# Margin comments on the Jacobi angle and on σ–π mixing

> **Result.** Let $\phi_1,\phi_2$ be real orthonormal orbitals and $X^a$ real symmetric operators. Under
> $$\phi_1'=\phi_1\cos\theta+\phi_2\sin\theta,\qquad \phi_2'=-\phi_1\sin\theta+\phi_2\cos\theta$$
> the functional $F=\sum_a\sum_n (X^a_{nn})^2$ is largest at an angle with
> $$\tan4\theta=\frac{B}{A},\quad B=\sum_a X^a_{12}(X^a_{11}-X^a_{22}),\quad A=\sum_a\Big[\tfrac14(X^a_{11}-X^a_{22})^2-(X^a_{12})^2\Big],$$
> on the branch $\cos4\theta=A/r$, $\sin4\theta=B/r$, where $r=\sqrt{A^2+B^2}>0$. The gain over $\theta=0$ is $r-A$. For a symmetric double bond, Boys localisation gives $\theta=\pi/4$ and the gain $2|\langle\sigma|z|\pi\rangle|^2$. Pipek–Mezey localisation keeps $\theta=0$.

## Comments on the terms

**"real orbitals".** The setting is a planar BN monolayer in a supercell sampled at $\Gamma$. Without a magnetic field and spin–orbit coupling the Hamiltonian at $\Gamma$ is real, so its eigenfunctions can be chosen real. Real orthogonal combinations within the σ bands, and separately within the π bands, supply the starting pair.

**"the functional".** Write $D_a=X^a_{11}-X^a_{22}$ and $O_a=X^a_{12}$. The diagonal elements of all other orbitals are untouched by the pair rotation, so $n=1,2$ suffices.

- *Boys:* $X^a$ runs over $x,y,z$. The total spread is $\sum_n\langle r^2\rangle_{nn}-F$, and its first term is a trace, which the rotation preserves. A gain in $F$ is therefore an equal loss of spread.
- *Pipek–Mezey:* $X^a$ runs over the atomic charge operators $Q^A=\sum_{\mu\in A}|\mu\rangle\langle\mu|$, with orthonormal real atomic functions $\mu$.

**"x in a supercell".** Take both orbitals to vanish outside a region that fits inside one cell; $x$ is then single-valued on them. The periodic alternative, for a rectangular cell of side $L$, replaces $x$ by the two operators $\frac{L}{2\pi}\sin\frac{2\pi x}{L}$ and $\frac{L}{2\pi}\cos\frac{2\pi x}{L}$. These are real too, so the angle formula holds for them unchanged. As $L\to\infty$ the first tends to $x$. The second tends to zero after subtraction of the constant $L/2\pi$, which drops out of $D_a$ and $O_a$ because the orbitals are orthonormal.

**"σ and π".** Let the layer be the plane $z=0$. Then σ is even and π is odd under $z\to-z$.

- For $x$ and $y$, which are even, $O_a=0$.
- For $z$, which is odd, $D_a=0$, while $O_a=z_{\sigma\pi}\equiv\langle\sigma|z|\pi\rangle$ may survive.
- For $Q^A$, each atom lies in the plane, so each $\mu$ can be chosen even or odd. One factor of $\langle\sigma|\mu\rangle\langle\mu|\pi\rangle$ then vanishes, and $Q^A_{\sigma\pi}=0$.

Every operator thus has $D_a=0$ or $O_a=0$.

**"symmetric double bond".** This means inversion symmetry about the bond midpoint, with σ and π each even or odd under it. Both densities are then centred on the midpoint, and $D_a=0$ for $x,y,z$.

## First derivation: an eigenvector

**Finite rotation.** Inserting the rotated orbitals gives
$$X'^a_{11}+X'^a_{22}=T_a,\qquad X'^a_{11}-X'^a_{22}=D_a\cos2\theta+2O_a\sin2\theta,$$
where $T_a=X^a_{11}+X^a_{22}$ does not depend on $\theta$. With $u=(\cos2\theta,\sin2\theta)^T$ and $h_a=(D_a/2,\,O_a)^T$ the difference is $2h_a\!\cdot u$.

**Quadratic form.** Since $p^2+q^2=\frac12(p+q)^2+\frac12(p-q)^2$,
$$F=\tfrac12\sum_aT_a^2+2u^TMu,\qquad M=\sum_ah_ah_a^T.$$
Here $M_{11}-M_{22}=A$ and $M_{12}=B/2$. Splitting off the trace of $M$ leaves
$$F=\text{const}+u^TKu,\qquad K=\begin{pmatrix}A&B\\B&-A\end{pmatrix}.$$

**Which eigenvector.** $K$ is traceless and $K^2=r^2\mathbb 1$, so its eigenvalues are $\pm r$. The maximum over unit vectors $u$ is $r$, reached on the eigenvector $(A+r,\,B)^T$. Hence
$$\tan2\theta=\frac{B}{A+r}.$$
The double-angle formulas turn this into $\cos4\theta=A/r$ and $\sin4\theta=B/r$. If $B=0$ and $A<0$, that vector vanishes; the eigenvector is then $(0,1)^T$ and $\theta=\pi/4$, in agreement with the same two equations.

**Why the tangent alone is not enough.** The eigenvector of $-r$ is perpendicular to the first. It shifts $2\theta$ by $\pi/2$ and leaves $\tan4\theta$ unchanged, yet it belongs to the minimum.

**Gain.** At $\theta=0$, $u=(1,0)^T$ and $u^TKu=A$. The gain is $r-A$.

**σ–π pair.** Each $h_a$ lies along one of the two axes, so $M$ is diagonal and $u$ follows the axis with the larger entry.

- *Boys, symmetric double bond:* $M=\mathrm{diag}(0,z_{\sigma\pi}^2)$. For $z_{\sigma\pi}\ne0$ this gives $u=(0,1)^T$, $\theta=\pi/4$ and the gain $2z_{\sigma\pi}^2$.
- *Pipek–Mezey:* $M=\mathrm{diag}(\sum_AD_A^2/4,\,0)$. This gives $u=(1,0)^T$ and $\theta=0$ if some $D_A\neq0$.

## Second derivation: a flow in the angle

**Equation of motion.** From $d\phi_1/d\theta=\phi_2$ and $d\phi_2/d\theta=-\phi_1$, dropping the primes, each $2\times2$ matrix obeys
$$\frac{dX}{d\theta}=GX-XG,\qquad G=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$
Its entries give $dD_a/d\theta=4O_a$ and $dO_a/d\theta=-D_a$.

**Closed system.** Let $A(\theta)$ and $B(\theta)$ be built from the rotated elements. The product rule yields
$$\frac14\frac{dF}{d\theta}=B,\qquad\frac14\frac{dA}{d\theta}=B,\qquad\frac14\frac{dB}{d\theta}=-A.$$
The last two combine to $d(A+iB)/d\theta=-4i(A+iB)$, so
$$A(\theta)+iB(\theta)=e^{-4i\theta}(A+iB),$$
with the values at $\theta=0$ on the right.

**Maximum.** The first two equations show that $F-A$ is conserved. Therefore
$$F(\theta)-F(0)=\mathrm{Re}\big[e^{-4i\theta}(A+iB)\big]-A\le r-A.$$
Equality requires $e^{-4i\theta}(A+iB)$ to be real and positive, which means that $4\theta$ is the argument of $A+iB$. This is the stated branch.

**σ–π pair.** Here $B=0$ at the start, so $\theta=0$ is stationary for both functionals. The curvature there, $d^2F/d\theta^2=4\,dB/d\theta$, has the sign of $-A$.

- *Boys, symmetric double bond:* $A=-z_{\sigma\pi}^2$, so the start is a minimum. The number $A+iB$ must turn through $\pi$, which gives $\theta=\pi/4$ and the gain $r-A=2z_{\sigma\pi}^2$.
- *Pipek–Mezey:* $A=\sum_AD_A^2/4\ge0$. If $A>0$, the number is already real and positive, and $\theta=0$.

**"bent bonds".** At $\theta=\pi/4$ the orbitals are $(\pi+\sigma)/\sqrt2$ and $(\pi-\sigma)/\sqrt2$. Their centres lie at $z=+z_{\sigma\pi}$ and $z=-z_{\sigma\pi}$, on opposite sides of the plane.

**"keeps".** If both orbitals live on the two bonded atoms alone, inversion divides each orbital equally between them. Then $A=B=0$, and Pipek–Mezey has the same value at every angle. The angle $\theta=0$ is retained by the convention of not rotating when $r=0$. A population difference on any atom makes it the one maximiser in $(-\pi/4,\pi/4]$.

## What each route assumes

**Both.** The orbitals are real and orthonormal, the operators real and symmetric, and the rotation real. The σ–π statements add the mirror plane; the Boys value $\pi/4$ for the double bond adds inversion symmetry and $z_{\sigma\pi}\neq0$.

**First.** It needs the finite rotation formula and the spectral theorem for a symmetric $2\times2$ matrix. It needs no derivative.

**Second.** It needs a differentiable path from $\theta=0$ and the uniqueness of the solution of a linear differential equation. It needs no eigenvectors.

## A polar pair, as in a BN layer

**Model.** Between unlike atoms inversion is absent, and $D_x$ need not vanish. Take one in-plane hybrid and one $p_z$ function on each of two atoms N and B, all orthonormal, at an assumed distance $d=$ 1.5 Å along $x$. The weights on N are assumed to be $w_\sigma=$ 0.6 and $w_\pi=$ 0.8, with positive coefficients throughout. In the model $x$ is diagonal, vanishing on N and equal to $d$ on B, and $y$ vanishes. The operator $z$ joins hybrid and $p_z$ on the same atom, with an assumed element $\zeta=$ 0.4 Å. Then
$$D_x=(w_\pi-w_\sigma)d,\qquad z_{\sigma\pi}=\zeta\Big[\sqrt{w_\sigma w_\pi}+\sqrt{(1-w_\sigma)(1-w_\pi)}\Big].$$

**Boys.** With $B=0$ and $A=D_x^2/4-z_{\sigma\pi}^2$, mixing wins when $|z_{\sigma\pi}|>|D_x|/2$. Here $z_{\sigma\pi}=$ 0.390 Å exceeds $D_x/2=$ 0.150 Å, so $\theta=\pi/4$. The gain is $2z_{\sigma\pi}^2-D_x^2/2=$ 0.260 Å². With the other parameters held, $\zeta$ below 0.154 Å would restore $\theta=0$.

How does the strength of $\zeta$ decide whether Boys localisation mixes this pair? The plot shows the change $F(\theta)-F(0)$ of the Boys functional for four values of $\zeta$, with $d=$ 1.5 Å, $w_\sigma=$ 0.6 and $w_\pi=$ 0.8 held fixed. For the three larger values $\theta=\pi/4$ is a maximum, which becomes lower as $\zeta$ decreases; at $\zeta=$ 0.1 Å it has turned into a minimum, and $\theta=0$ is preferred.

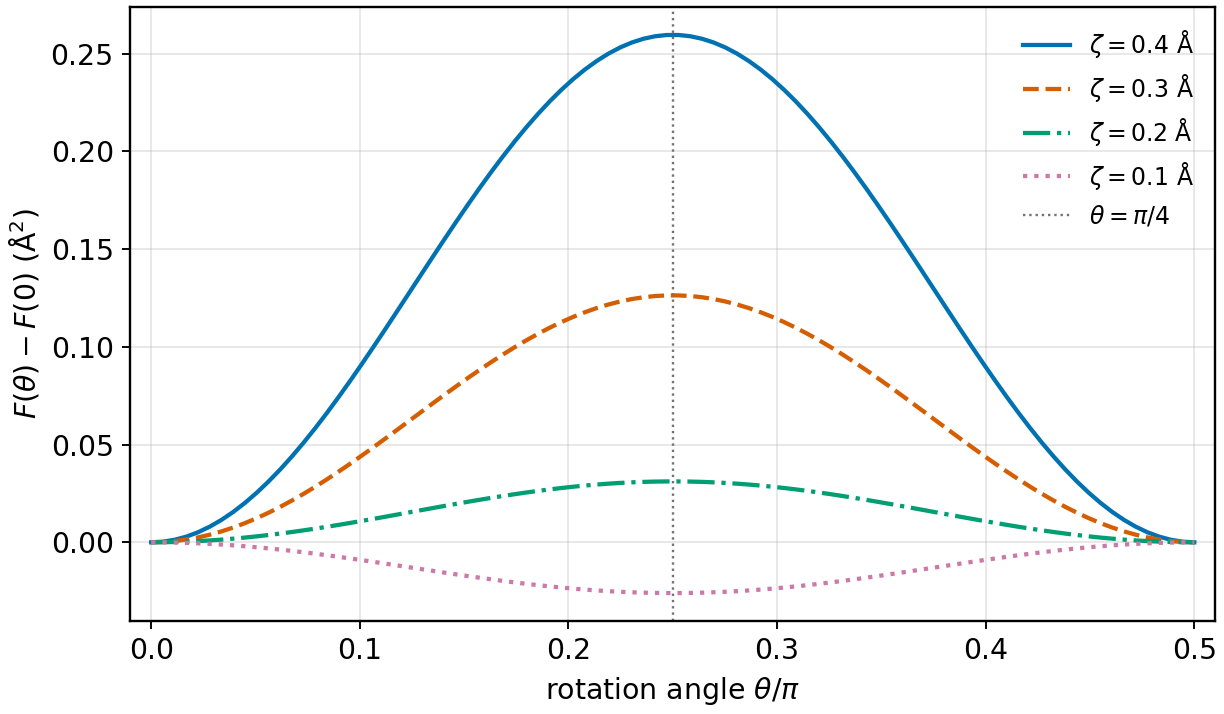

**Pipek–Mezey.** The population differences on N and B are $\pm(w_\sigma-w_\pi)$, so $A=(w_\sigma-w_\pi)^2/2>0$ and $\theta=0$. Turning to $\pi/4$ would lower $F$ by $(w_\sigma-w_\pi)^2=$ 0.0400. In this model pair Boys mixes σ with π, and Pipek–Mezey keeps them apart.